## Appendix: Metal capture by oxide precipitates that are still growing

### Result and conventions

Oxide precipitates that grow by taking up oxygen are sinks whose strength for a supersaturated metal rises with time. Let $n$ be their number per volume, $r(t)$ their radius, and $D_M$ and $D_O$ the diffusion coefficients of metal and oxygen in silicon. Concentrations count atoms per volume. $C_O$ is the initial oxygen concentration in the silicon, $C_O^{eq}$ its equilibrium value next to the oxide, and $C_p$ the number of oxygen atoms per volume of precipitate. The excess metal $X(t)$ is the amount of metal in the silicon above its solubility $C_M^{eq}$, per volume of crystal. The result derived below is

$$X(t)=X(0)\exp\!\left[-\frac{8\pi}{3}D_M\,n\,\sqrt a\;t^{3/2}\right],\qquad a=\frac{2D_O\,(C_O-C_O^{eq})}{C_p}.$$

### Premises

1. The temperature is constant. All precipitates are equal spheres that start together at $t=0$ with zero radius, and $n$ stays fixed. Nitrogen doping enters the model through the value of $n$ alone.
2. The silicon outside the precipitates is at rest. Oxygen and metal move in it by diffusion with constant coefficients, without drift or reactions in the bulk.
3. At the interface the silicon holds oxygen at $C_O^{eq}$ and metal at $C_M^{eq}$, both independent of $r$. Captured metal does not change $r$, and the metal has no other sink.
4. Each precipitate sits at the centre of a spherical cell of radius $L$ with $4\pi L^3/3=1/n$, through whose outer surface no metal flows. The radius satisfies $r\ll L$.
5. The profile around a precipitate is the stationary one for the momentary radius (quasi-steady diffusion).
6. Oxygen is nearly undepleted: far from the precipitates its concentration stays at $C_O$. Moreover $C_O\ll C_p$.

### Step 1: current into a sphere

Let $\rho$ be the distance from the centre of a precipitate. A stationary spherical profile obeys

$$\frac{1}{\rho^2}\frac{d}{d\rho}\left(\rho^2\frac{dC}{d\rho}\right)=0 ,$$

so $\rho^2\,dC/d\rho$ is constant and $C=A+B/\rho$. With the value $C_s$ at $\rho=r$ and $C_\infty$ far away,

$$C(\rho)=C_s+(C_\infty-C_s)\left(1-\frac r\rho\right).$$

The number of atoms entering the sphere per time is

$$J=4\pi\rho^2D\frac{dC}{d\rho}=4\pi D\,r\,(C_\infty-C_s).$$

The current is proportional to the radius, not to the surface area, because the gradient at the interface is $(C_\infty-C_s)/r$.

### Step 2: growth of the precipitates

A precipitate contains $(4\pi/3)r^3C_p$ oxygen atoms. It gains them from the diffusion current and from the silicon that its interface overruns, which holds oxygen at $C_O^{eq}$:

$$4\pi r^2C_p\frac{dr}{dt}=4\pi D_O\,r\,(C_O-C_O^{eq})+4\pi r^2C_O^{eq}\frac{dr}{dt}.$$

By premise 6, $C_O^{eq}\ll C_p$, and the last term drops out against the left side. Division by $4\pi rC_p$ gives

$$r\frac{dr}{dt}=\frac{D_O\,(C_O-C_O^{eq})}{C_p}=\frac a2 .$$

Since $r\,dr/dt=\tfrac12\,d(r^2)/dt$, integration from $r(0)=0$ yields

$$r^2=at .$$

### Step 3: balance of the excess metal

Let $x(\rho,t)=C_M-C_M^{eq}$ be the local excess. It vanishes at the interface, so the silicon overrun by the growing precipitate carries no excess with it. The excess in a cell therefore changes through the diffusion current alone.

With the excess $x_\infty$ far from the precipitate, the profile of Step 1 is $x=x_\infty(1-r/\rho)$, and the cell contains

$$\int_r^L4\pi\rho^2x\,d\rho=\frac{4\pi L^3}{3}\,x_\infty\left[1-\frac{3r}{2L}+\frac{r^3}{2L^3}\right].$$

For $r\ll L$ the bracket tends to 1, and the excess per volume of crystal is $X=x_\infty$. Each of the $n$ precipitates per volume takes up $4\pi D_MrX$ atoms per time, so

$$\frac{dX}{dt}=-4\pi D_M\,n\,r(t)\,X .$$

### Step 4: integration

Inserting $r=\sqrt{at}$ and separating the variables gives

$$\ln\frac{X(t)}{X(0)}=-4\pi D_Mn\sqrt a\int_0^t\sqrt{t'}\,dt'=-\frac{8\pi}{3}D_Mn\sqrt a\;t^{3/2},$$

which is the stated result. With a characteristic time $\tau$ it reads

$$\frac{X(t)}{X(0)}=e^{-(t/\tau)^{3/2}},\qquad \tau=\left[\frac{9}{64\pi^2D_M^2n^2a}\right]^{1/3}.$$

### Consequences

**Comparison with a sink of fixed size.** Since $\sqrt a\,t^{3/2}=r(t)\,t$, the exponent equals $\tfrac23\cdot4\pi D_Mn\,r(t)\,t$. This is two thirds of the exponent for precipitates that had the radius $r(t)$ from the start.

**Delayed capture.** The capture rate $-dX/dt$ is proportional to $\sqrt t\,e^{-(t/\tau)^{3/2}}$. It starts at zero. Setting the derivative of its logarithm to zero,

$$\frac1{2t}-\frac{3\sqrt t}{2\tau^{3/2}}=0,$$

places its maximum at $(t/\tau)^{3/2}=1/3$.

**Density.** At fixed $a$, $\tau\propto n^{-2/3}$.

**Oxygen used up.** The oxygen in the precipitates, as a fraction of the initial excess oxygen, is

$$f_O=\frac{4\pi n r^3C_p}{3(C_O-C_O^{eq})}.$$

Substituting $C_p/(C_O-C_O^{eq})=2D_O/a$ and $r^3=(at)^{3/2}$ gives

$$f_O=\frac{8\pi}{3}D_On\sqrt a\;t^{3/2}=\frac{D_O}{D_M}\left(\frac t\tau\right)^{3/2}.$$

If $D_M\gg D_O$, the metal excess can thus fall by many factors of $e$ while $f_O\ll1$, as premise 6 requires.

### Quasi-steady diffusion examined

**Oxygen.** For an isolated sphere with $r^2=a't$, the time-dependent diffusion equation has a solution that depends on $s=\rho/\sqrt{D_Ot}$ alone. It becomes

$$\frac{d^2C}{ds^2}+\left(\frac2s+\frac s2\right)\frac{dC}{ds}=0,\qquad \frac{dC}{ds}\propto\frac{e^{-s^2/4}}{s^2}.$$

The interface lies at $s_0=\sqrt{a'/D_O}$. Integration by parts gives

$$\int_{s_0}^\infty\frac{e^{-s^2/4}}{s^2}ds=\frac{e^{-s_0^2/4}}{s_0}-\frac{\sqrt\pi}{2}\,\mathrm{erfc}\frac{s_0}{2}.$$

Fixing the amplitude by the concentration difference $C_O-C_O^{eq}$, the current is the quasi-steady one times

$$\Phi(s_0)=\left[1-\frac{\sqrt\pi}{2}s_0\,e^{s_0^2/4}\,\mathrm{erfc}\frac{s_0}{2}\right]^{-1}.$$

The oxygen balance of Step 2, with the overrun oxygen kept, then fixes $a'$ through

$$\frac{a'}{a}\left(1-\frac{C_O^{eq}}{C_p}\right)=\Phi\!\left(\sqrt{a'/D_O}\right).$$

For $a/D_O=2(C_O-C_O^{eq})/C_p\to0$, $\Phi\to1$ and $a'\to a$.

**Metal.** At fixed $r$, the function $\rho x$ obeys the one-dimensional diffusion equation. The modes that vanish at $r$ are $x\propto\rho^{-1}\sin[k(\rho-r)]\,e^{-D_Mk^2t}$. Zero gradient at $\rho=L$ requires

$$\tan[k(L-r)]=kL .$$

For small $r/L$ the lowest root is small. Expanding the tangent to third order gives $k^2L^2=3r/L$ to leading order, hence the decay rate

$$D_Mk^2=\frac{3D_Mr}{L^3}=4\pi D_Mn\,r ,$$

in agreement with Step 3. The radius changes on the time scale $r/(dr/dt)=2t$. The lowest mode can follow this change once $t$ is long against the lifetime $1/(D_Mk_2^2)$ of the next mode, with $k_2$ the second root.

### Numerical illustration: iron in a nitrogen-doped silicon model

The model crystal is annealed at 1173 K for 1200 s. The assumed parameters are taken to belong to this temperature, so the numbers below are results of the model.

| Quantity | Value | Status |
|---|---|---|
| Precipitate density $n$ | 10⁹ cm$^{-3}$ | assumed |
| Initial oxygen $C_O$ | 8 × 10¹⁷ cm$^{-3}$ | given |
| Equilibrium oxygen $C_O^{eq}$ | 3 × 10¹⁶ cm$^{-3}$ | assumed |
| Oxygen in the precipitate $C_p$ | 4.5 × 10²² cm$^{-3}$ | assumed |
| Oxygen diffusion coefficient $D_O$ | 2 × 10⁻¹² cm$^2$/s | assumed |
| Iron diffusion coefficient $D_M$ | 1.5 × 10⁻⁶ cm$^2$/s | assumed |
| Initial excess iron $X(0)$ | 10¹⁰ cm$^{-3}$ | given |

The growth constant is $a=$ 0.00684 nm$^2$/s, and the final radius is 2.87 nm. The characteristic time is $\tau=$ 452 s. At the end of the anneal the exponent $(t/\tau)^{3/2}$ is 4.32, and the fraction 0.0133 of the excess iron remains. This is an excess of 1.33 × 10⁸ cm$^{-3}$ above the solubility.

With a density ten times smaller, 1.00 × 10⁸ cm$^{-3}$, and the other parameters unchanged, $\tau$ is longer by the factor 4.64. The remaining fraction after the same anneal is then 0.649. In the model, the high precipitate density thus accounts for the difference between these two fractions.

Step 4 gives the remaining fraction $X(t)/X(0)$, plotted here against annealing time for growing precipitates at $n=$ 10⁹ cm$^{-3}$ and 1.00 × 10⁸ cm$^{-3}$, with the other parameters of the table held fixed. The third curve is for the higher density with the radius fixed at 2.87 nm from the start. The curves for growing precipitates begin flat, whereas the one for fixed radius falls steeply at once.

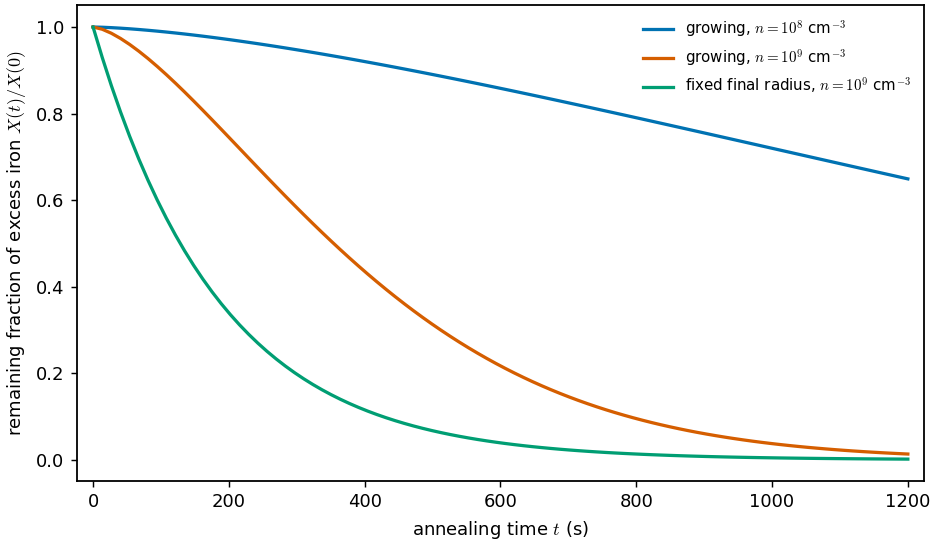

The premises can be checked with the same inputs:

- With $r^2=at$, the oxygen in the precipitates at the end of the anneal is the fraction $f_O=$ 5.76 × 10⁻⁶ of the initial excess oxygen.
- With $u=(t/\tau)^{3/2}$, the captured iron per volume is $X(0)(1-e^{-u})$, and the oxygen in the precipitates per volume is $(C_O-C_O^{eq})(D_O/D_M)\,u$. Since $1-e^{-u}\le u$, the number of captured iron atoms per oxygen atom in a precipitate is at most $X(0)D_M/[(C_O-C_O^{eq})D_O]=$ 0.00974 throughout the anneal, which supports the neglect of captured metal in $r$.
- The oxygen diffusion length $\sqrt{D_Ot}$ is 0.490 µm, against a cell radius of 6.20 µm, which supports the treatment of each precipitate as isolated for oxygen.
- The growth equation with $\Phi$ gives $a'/a=$ 1.0052. This changes the exponent from 4.322 to 4.333.
- At the final radius, the lowest root of the cell equation gives a decay rate 1.0008 times $4\pi D_Mnr$. The next mode has a lifetime of 0.0127 s, which is short against $\tau$.

For these inputs, 98.7 percent of the initial iron excess is captured while the precipitates grow from zero radius to 2.87 nm.